Adding carriers to a graphene sheet changes its Raman G line in two ways: the line shifts and it narrows. Either change could serve as a gauge of the carrier density, here expressed as a Fermi energy $E_F$. A gauge is only as good as its slope, so the figure compares the slopes, calculated at 300 K for a clean, uniform sheet with long-lived carriers and a clamped lattice.

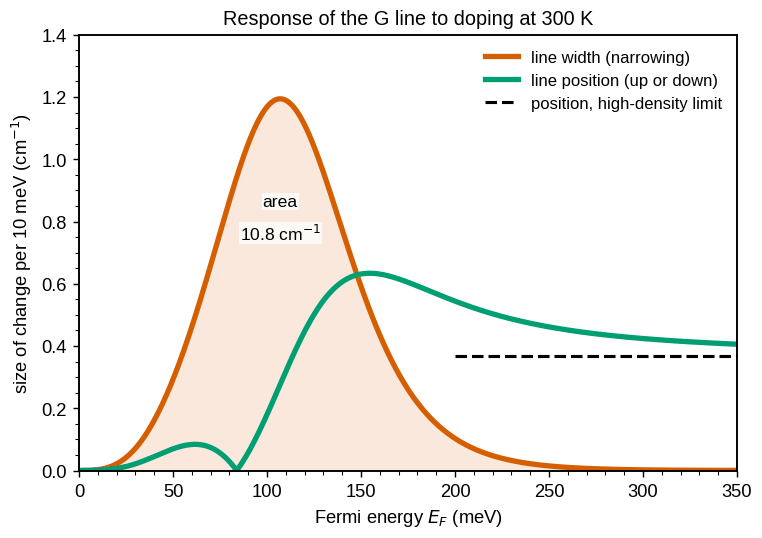

Suppose that position and width can each be read to 0.5 cm$^{-1}$. At the top of the orange curve, the width then fixes $E_F$ to about $10\times0.5/1.2\approx4$ meV. The position does worse there, and worse still to the left of the notch in the teal curve. In that range the line moves down, and the area under the small hump gives the whole descent: treated as a triangle, $\tfrac12\times84\times0.08/10\approx0.3$ cm$^{-1}$, less than the reading error. Beyond the notch the line climbs back through the same positions, so a lowered line fits two densities.

At 300 meV the roles are reversed. The position still fixes $E_F$ to about $10\times0.5/0.42\approx12$ meV, while the width has stopped responding. The shaded area shows why: it is the entire electronic width of the neutral line. That width comes from phonons decaying into electron–hole pairs at one energy, with each carrier half a phonon energy (98 meV) from the Dirac point. Once doping has blocked those transitions, there is no width left to lose. The position depends on transitions at all energies, and further doping always blocks new ones, so its slope settles towards the dashed line instead of zero.

For equal reading errors, change gauges where the two curves cross. The strength of the electron–phonon coupling, known only roughly, multiplies both curves by the same factor, so it alters their heights but leaves the crossing in place. Close to $E_F=0$ both slopes vanish, and neither gauge is of use.